\section*{Problem}

A gate-oxide film is modelled by one localized core level coupled linearly to one optical mode of angular frequency $\omega_0$. Before photoemission the level is filled and the mode is in thermal equilibrium at temperature $T$. The photoelectron leaves a core hole, which displaces the mode.

\begin{enumerate}
\item[(a)] Use the cumulant expansion of the hole Green's function to find the weight of each phonon line, the variance of the spectrum and its envelope at strong broadening.
\item[(b)] Obtain the same three results from transition probabilities between oscillator eigenstates, without the time-dependent Green's function.
\item[(c)] Evaluate the line width against temperature for a model oxide.
\item[(d)] State what each derivation assumes.
\end{enumerate}

\section*{Premises and conventions}

Let $c$ remove the core electron and let $b$ remove one boson from the mode. The zero-point energy is omitted, and energies are counted from the filled level with no boson present. The Hamiltonian is
\begin{equation}
H=\hbar\omega_0 b^\dagger b+(1-c^\dagger c)\left[E_0+g(b+b^\dagger)\right],
\label{eq:H}
\end{equation}
with real $g$. For the filled and the empty level it reduces to
\begin{equation}
H_i=\hbar\omega_0 b^\dagger b,\qquad
H_f=E_0+\hbar\omega_0 b^\dagger b+g(b+b^\dagger).
\label{eq:HiHf}
\end{equation}
The dimensionless coupling and the Bose factor are
\begin{equation}
a=\left(\frac{g}{\hbar\omega_0}\right)^2,\qquad
N=\frac{1}{e^{\hbar\omega_0/k_BT}-1}.
\label{eq:aN}
\end{equation}
The abbreviation
\begin{equation}
s=a(2N+1)=a\coth\frac{\hbar\omega_0}{2k_BT}
\label{eq:s}
\end{equation}
is used throughout.

The binding energy $E$ is the photon energy minus the energy of the photoelectron. By energy conservation it equals the final energy minus the initial energy of the level and mode. The emission matrix element is taken as constant, the photoelectron does not couple to the mode, and the hole does not decay. The normalized spectrum $P(E)$ is then the thermal distribution of these energy differences. Line $n$ is the line at which the number of bosons rises by $n$, counted in the displaced oscillator after emission and in the original one before it. A negative $n$ means net absorption of bosons.

The result to be derived is
\begin{equation}
P(E)=\sum_{n=-\infty}^{\infty}p_n\,\delta(E-E_0+a\hbar\omega_0-n\hbar\omega_0),
\label{eq:P}
\end{equation}
\begin{equation}
p_n=e^{-a(2N+1)}\,I_n\!\left(2a\sqrt{N(N+1)}\right)e^{n\hbar\omega_0/2k_BT},
\label{eq:result}
\end{equation}
where $I_n$ is the modified Bessel function. The variance of $E$ is
\begin{equation}
\sigma^2=a(\hbar\omega_0)^2\coth\frac{\hbar\omega_0}{2k_BT},
\label{eq:var}
\end{equation}
and the envelope tends to a Gaussian as $s\to\infty$.

\section*{(a) First derivation: cumulant expansion in time}

\textbf{Step 1. The Green's function.} With angle brackets for the average over the thermal state of $H_i$, define
\begin{equation}
A(t)=\left\langle e^{iH_it/\hbar}e^{-iH_ft/\hbar}\right\rangle .
\label{eq:A}
\end{equation}
The lesser Green's function, with the convention $G^<(t)=(i/\hbar)\langle c^\dagger(0)c(t)\rangle$, equals $(i/\hbar)A(-t)$, because the thermal state commutes with $H_i$. Inserting eigenstates of $H_i$ and $H_f$ in \eqref{eq:A} gives each transition the phase $e^{-i(E_f-E_i)t/\hbar}$. Hence
\begin{equation}
P(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}A(t)\,e^{iEt/\hbar}\,dt .
\label{eq:FT}
\end{equation}

\textbf{Step 2. Interaction picture.} Let $X(t)=be^{-i\omega_0t}+b^\dagger e^{i\omega_0t}$. For $t>0$,
\begin{equation}
A(t)=e^{-iE_0t/\hbar}\left\langle \mathcal T\exp\left[-\frac{ig}{\hbar}\int_0^tX(t_1)\,dt_1\right]\right\rangle ,
\label{eq:Texp}
\end{equation}
where $\mathcal T$ puts later times to the left. The thermal state is the exponential of a quadratic Hamiltonian and $X$ is linear in $b$ and $b^\dagger$, so Wick's theorem applies. Odd orders vanish. At order $2k$ there are $(2k-1)!!$ pairings, and each contributes $J^k$, with
\begin{equation}
J=\int_0^t\!dt_1\int_0^t\!dt_2\,\langle\mathcal T X(t_1)X(t_2)\rangle .
\label{eq:J}
\end{equation}
Since $(2k-1)!!/(2k)!=1/(2^kk!)$, the series sums to $\exp[-g^2J/(2\hbar^2)]$. The cumulant expansion therefore ends at second order.

\textbf{Step 3. The cumulant.} For $\tau>0$ the boson correlation function is
\begin{equation}
\langle X(\tau)X(0)\rangle=(N+1)e^{-i\omega_0\tau}+Ne^{i\omega_0\tau}.
\label{eq:D}
\end{equation}
The two time orders contribute equally to $J$, and $g^2/\hbar^2=a\omega_0^2$. The exponent is thus
\begin{equation}
C(t)=-a\omega_0^2\int_0^t\!dt_1\int_0^{t_1}\!d\tau\left[(N+1)e^{-i\omega_0\tau}+Ne^{i\omega_0\tau}\right].
\label{eq:C1}
\end{equation}
The elementary integral
\begin{equation}
\int_0^t\!dt_1\int_0^{t_1}\!d\tau\,e^{-i\omega_0\tau}
=-\frac{it}{\omega_0}+\frac{1-e^{-i\omega_0t}}{\omega_0^2}
\label{eq:int}
\end{equation}
and its complex conjugate give
\begin{equation}
C(t)=ia\omega_0t-a(2N+1)+a(N+1)e^{-i\omega_0t}+aNe^{i\omega_0t}.
\label{eq:C2}
\end{equation}
The definition \eqref{eq:A} implies $A(-t)=A(t)^*$. Expression \eqref{eq:C2} satisfies $C(-t)=C(t)^*$, so $A(t)=e^{-iE_0t/\hbar+C(t)}$ holds for both signs of $t$. The term linear in $t$ moves the line $n=0$ from $E_0$ to $E_0-a\hbar\omega_0$.

\textbf{Step 4. The line weights.} The generating function of the modified Bessel functions is
\begin{equation}
\exp\left[\frac{x}{2}\left(y+\frac1y\right)\right]=\sum_{n=-\infty}^{\infty}I_n(x)\,y^n,\qquad y\ne0.
\label{eq:gen}
\end{equation}
For $T>0$ choose
\begin{equation}
x=2a\sqrt{N(N+1)},\qquad y=\sqrt{\frac{N+1}{N}}\,e^{-i\omega_0t}.
\label{eq:xy}
\end{equation}
Then $xy/2=a(N+1)e^{-i\omega_0t}$ and $x/(2y)=aNe^{i\omega_0t}$, which are the two oscillating terms of \eqref{eq:C2}. Since $(N+1)/N=e^{\hbar\omega_0/k_BT}$, the coefficient of $e^{-in\omega_0t}$, multiplied by $e^{-a(2N+1)}$, is the weight \eqref{eq:result}. The transform \eqref{eq:FT} turns each phase into a delta function and gives \eqref{eq:P}.

As $T\to0$, $I_n(x)$ tends to $(x/2)^n/n!$ for $n\ge0$. The weights become $e^{-a}a^n/n!$ for $n\ge0$ and vanish for $n<0$.

\textbf{Step 5. The variance.} Put $\theta=-\omega_0t$ and remove the phase of the line $n=0$. The characteristic function of $n$ is
\begin{equation}
\Phi(\theta)=\sum_np_ne^{in\theta}=\exp\left[-s(1-\cos\theta)+ia\sin\theta\right].
\label{eq:Phi}
\end{equation}
Its logarithm starts as
\begin{equation}
\ln\Phi=ia\theta-\frac{s\theta^2}{2}-\frac{ia\theta^3}{6}+\frac{s\theta^4}{24}+\dots
\label{eq:cum}
\end{equation}
The mean of $n$ is $a$, its variance is $s$ and its third cumulant is $a$. Multiplication of the variance by $(\hbar\omega_0)^2$ gives \eqref{eq:var}. The mean binding energy is $E_0-a\hbar\omega_0+a\hbar\omega_0=E_0$ at each temperature.

\textbf{Step 6. The envelope.} Invert \eqref{eq:Phi} and set $\theta=u/\sqrt s$, $n=a+\xi\sqrt s$:
\begin{equation}
\sqrt s\,p_n=\frac{1}{2\pi}\int_{-\pi\sqrt s}^{\pi\sqrt s}
e^{-i\xi u}\,e^{-s(1-\cos\theta)}\,e^{ia(\sin\theta-\theta)}\,du .
\label{eq:inv}
\end{equation}
At fixed $u$ the second factor tends to $e^{-u^2/2}$ as $s\to\infty$. The phase of the third obeys
\begin{equation}
a|\sin\theta-\theta|\le\frac{a|u|^3}{6s^{3/2}}\le\frac{|u|^3}{6\sqrt s},
\label{eq:phase}
\end{equation}
because $a\le s$, and it tends to zero. For $|\theta|\le\pi$ one has $1-\cos\theta\ge2\theta^2/\pi^2$, so the integrand is bounded in modulus by the integrable function $e^{-2u^2/\pi^2}$. Dominated convergence gives, uniformly in $n$,
\begin{equation}
\sqrt s\,p_n-\frac{1}{\sqrt{2\pi}}\exp\left[-\frac{(n-a)^2}{2s}\right]\longrightarrow0 .
\label{eq:local}
\end{equation}
Division of $p_n$ by the line spacing gives the envelope as a density in energy,
\begin{equation}
P_{\rm env}(E)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(E-E_0)^2}{2\sigma^2}\right],\qquad a(2N+1)\gg1.
\label{eq:env}
\end{equation}

\section*{(b) Second derivation: displaced oscillator states}

\textbf{Step 1. Final eigenstates.} Let $\lambda=g/(\hbar\omega_0)$, so that $\lambda^2=a$, and let $B=b+\lambda$. Completing the square gives
\begin{equation}
H_f=E_0-a\hbar\omega_0+\hbar\omega_0B^\dagger B .
\label{eq:square}
\end{equation}
The unitary operator $D=e^{\lambda(b-b^\dagger)}$ satisfies $DbD^\dagger=b+\lambda=B$. The eigenstates of $B^\dagger B$ are therefore $D|k\rangle$, with $k=0,1,2,\dots$. A transition from $|m\rangle$ to $D|k\rangle$ costs $E_0-a\hbar\omega_0+(k-m)\hbar\omega_0$. This fixes the line positions in \eqref{eq:P}, with $n=k-m$.

\textbf{Step 2. Overlaps.} The commutator of $\lambda b^\dagger$ and $-\lambda b$ is the number $a$, so
\begin{equation}
D^\dagger=e^{\lambda(b^\dagger-b)}=e^{-a/2}e^{\lambda b^\dagger}e^{-\lambda b}.
\label{eq:normal}
\end{equation}
Expand both exponentials between $\langle m+n|$ and $|m\rangle$ for $n\ge0$. If the right factor removes $r$ bosons, the left factor must add $n+r$:
\begin{equation}
\langle m+n|D^\dagger|m\rangle
=e^{-a/2}\sum_{r=0}^{m}\frac{(-1)^r\lambda^{n+2r}\sqrt{m!\,(m+n)!}}{r!\,(n+r)!\,(m-r)!}.
\label{eq:ov1}
\end{equation}
The associated Laguerre polynomial is
\begin{equation}
L_m^{(n)}(a)=\sum_{r=0}^{m}\frac{(m+n)!}{(m-r)!\,(n+r)!}\,\frac{(-a)^r}{r!}.
\label{eq:Lag}
\end{equation}
Comparison of the two sums gives the transition probability
\begin{equation}
w_{m\to m+n}=e^{-a}a^n\frac{m!}{(m+n)!}\left[L_m^{(n)}(a)\right]^2 .
\label{eq:FC}
\end{equation}

\textbf{Step 3. Thermal sum.} Let $z=e^{-\hbar\omega_0/k_BT}$. The initial state $|m\rangle$ has probability $(1-z)z^m$, hence
\begin{equation}
p_n=(1-z)e^{-a}a^n\sum_{m=0}^{\infty}z^m\frac{m!}{(m+n)!}\left[L_m^{(n)}(a)\right]^2 .
\label{eq:thermal}
\end{equation}
The Hille--Hardy formula at equal arguments, for $0<z<1$, $a>0$ and $n\ge0$, reads
\begin{equation}
\sum_{m=0}^{\infty}z^m\frac{m!}{(m+n)!}\left[L_m^{(n)}(a)\right]^2
=\frac{a^{-n}z^{-n/2}}{1-z}\exp\left(-\frac{2az}{1-z}\right)I_n\!\left(\frac{2a\sqrt z}{1-z}\right).
\label{eq:HH}
\end{equation}
Now $z/(1-z)=N$ and $1/(1-z)=N+1$, so $\sqrt z/(1-z)=\sqrt{N(N+1)}$. Substitution in \eqref{eq:thermal} cancels $a^n$ and $1-z$, leaves $e^{-a-2aN}$ and yields \eqref{eq:result}.

For net absorption of $l>0$ bosons the initial state is $|m+l\rangle$ and the final one is $D|m\rangle$. The transition probability again equals \eqref{eq:FC} with $n=l$, since reversing the sign of $\lambda$ leaves the squared overlap unchanged. The initial occupation carries an extra factor $z^l$, so
\begin{equation}
p_{-l}=e^{-l\hbar\omega_0/k_BT}\,p_l .
\label{eq:db}
\end{equation}
Because $I_{-l}=I_l$, this is \eqref{eq:result} at $n=-l$. All weights are thereby found.

\textbf{Step 4. The variance.} The final boson number is measured by
\begin{equation}
B^\dagger B=b^\dagger b+\lambda(b+b^\dagger)+a .
\label{eq:BB}
\end{equation}
In the initial state $|m\rangle$ its mean is $m+a$. Its deviation from this mean acts as $\lambda(b+b^\dagger)|m\rangle$, whose squared norm is $a(2m+1)$. The change $n$ therefore has mean $a$ and variance $a(2m+1)$. The mean does not depend on $m$, so the thermal average adds no variance of means:
\begin{equation}
\operatorname{var}(n)=a(2\langle m\rangle+1)=a(2N+1).
\label{eq:var2}
\end{equation}
The factor $(\hbar\omega_0)^2$ gives \eqref{eq:var} again.

\textbf{Step 5. The envelope.} Put $\mu=a(N+1)$ and $\nu=aN$. The power series of $I_n$ turns \eqref{eq:result} for $n\ge0$ into
\begin{equation}
p_n=\sum_{k=0}^{\infty}\frac{e^{-\mu}\mu^{k+n}}{(k+n)!}\,\frac{e^{-\nu}\nu^k}{k!}.
\label{eq:Poisson}
\end{equation}
For $n<0$ the sum starts at $k=-n$. The change $n$ is thus distributed as the difference of two independent Poisson numbers with means $\mu$ and $\nu$.

For $s\ge1$ let $K$ be the integer part of $s$. Divide both means by $K$, so that $n$ is a sum of $K$ independent, identically distributed differences. Each has variance $v=s/K\ge1$. The even cumulants of a Poisson difference equal the sum of the two means, so the fourth central moment of each term is $v+3v^2$. Lyapunov's ratio for fourth moments is
\begin{equation}
\frac{K(v+3v^2)}{(Kv)^2}=\frac1K\left(3+\frac1v\right)\le\frac4K .
\label{eq:Lyap}
\end{equation}
It tends to zero as $s\to\infty$. Lyapunov's central limit theorem then gives a Gaussian distribution for $(n-a)/\sqrt s$. The weight summed over any fixed interval of this variable tends to the area under the Gaussian, which is the envelope \eqref{eq:env} in integrated form.

\section*{(c) Width against temperature}

The full width at half maximum of the limiting Gaussian is
\begin{equation}
W(T)=2\sqrt{2\ln2}\,\hbar\omega_0\left[a\coth\frac{\hbar\omega_0}{2k_BT}\right]^{1/2}.
\label{eq:W}
\end{equation}
It rises with temperature because $\coth$ decreases with its positive argument. As $T\to0$ it tends to $2\sqrt{2\ln2}\,\hbar\omega_0\sqrt a$. For $k_BT\gg\hbar\omega_0$, $\coth q\to1/q$ with $q=\hbar\omega_0/(2k_BT)$ gives
\begin{equation}
\sigma^2\longrightarrow2a\hbar\omega_0k_BT .
\label{eq:classical}
\end{equation}

The model oxide has an assumed mode energy $\hbar\omega_0$ of 50 meV and an assumed coupling $a$ of 10. The zero-temperature width is 372 meV. At the given temperatures the formulas yield:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $N$ & $a(2N+1)$ & $W$ (meV)\\
\hline
100 & 0.00303 & 10.1 & 373\\
300 & 0.169 & 13.4 & 431\\
600 & 0.613 & 22.3 & 556\\
900 & 1.10 & 32.1 & 667
\end{tabular}
\end{center}

At 900 K the high-temperature form \eqref{eq:classical} gives a width of 656 meV. It lies below the tabulated value because $\coth q>1/q$ for $q>0$.

Temperature is the variable in the plot of the width $W(T)$ from \eqref{eq:W} and of its high-temperature form, with $\hbar\omega_0$ fixed at 50 meV and $a$ at 10. The full width starts flat at the zero-temperature value, then rises and approaches the high-temperature form from above.

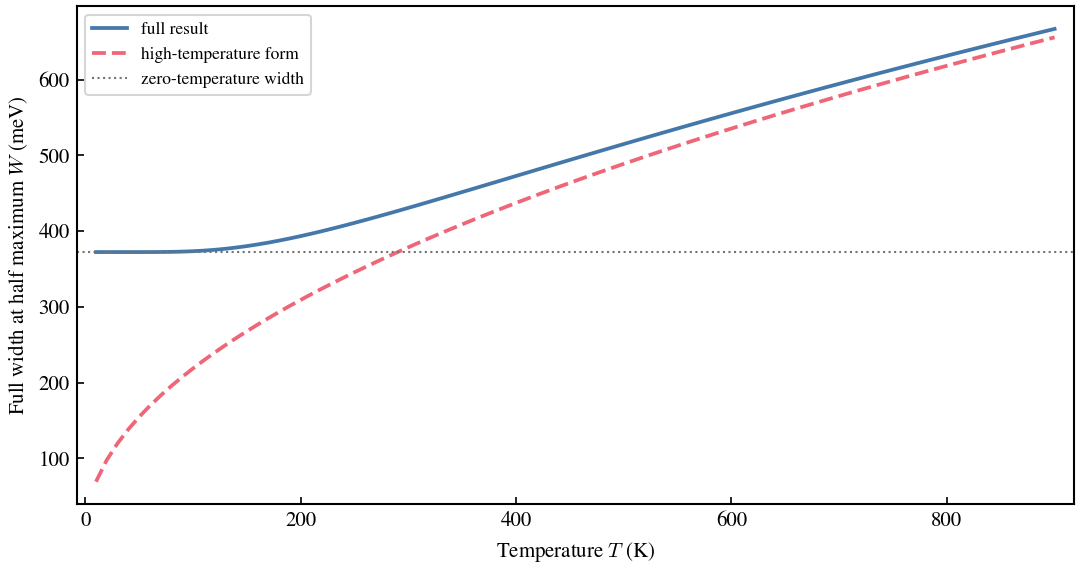

The Gaussian can be compared with the Bessel weights at 300 K. At the mean, line $n=$ 10, the Bessel weight is 0.1091 and the Gaussian weight is 0.1091; they agree within one per cent. At line $n=$ 20 the Bessel weight is 0.00363 and the Gaussian weight is 0.00260. The Bessel weight is the larger one in this upper tail, in line with the positive third cumulant in \eqref{eq:cum}.

\section*{(d) What each route assumes}

\textbf{Both routes} assume the Hamiltonian \eqref{eq:H}: one harmonic mode, a coupling linear in its displacement, and the same frequency before and after emission. Both take the initial mode to be in equilibrium with the filled level. Both use a constant emission matrix element, a photoelectron that does not couple to the mode, and a hole that does not decay. The widths in part (c) therefore contain phonon broadening alone.

\textbf{The first route} needs Wick's theorem. Its conditions are a thermal state of a quadratic Hamiltonian and a perturbation linear in $b$ and $b^\dagger$. Together they end the cumulant expansion at second order. The eigenstates of $H_f$ are not needed. The Gaussian limit follows from dominated convergence and holds for the individual weights in the sense of \eqref{eq:local}.

\textbf{The second route} needs the eigenstates of $H_f$. The unchanged frequency allows a single displacement $D$ to produce them all. The probabilities \eqref{eq:FC} and the variance $a(2m+1)$ hold for each initial number state before any temperature is introduced. The thermal occupation enters through the factor $z^m$, which the Hille--Hardy formula requires. The Gaussian limit follows from independent Poisson numbers and Lyapunov's theorem, and it holds for weights summed over intervals.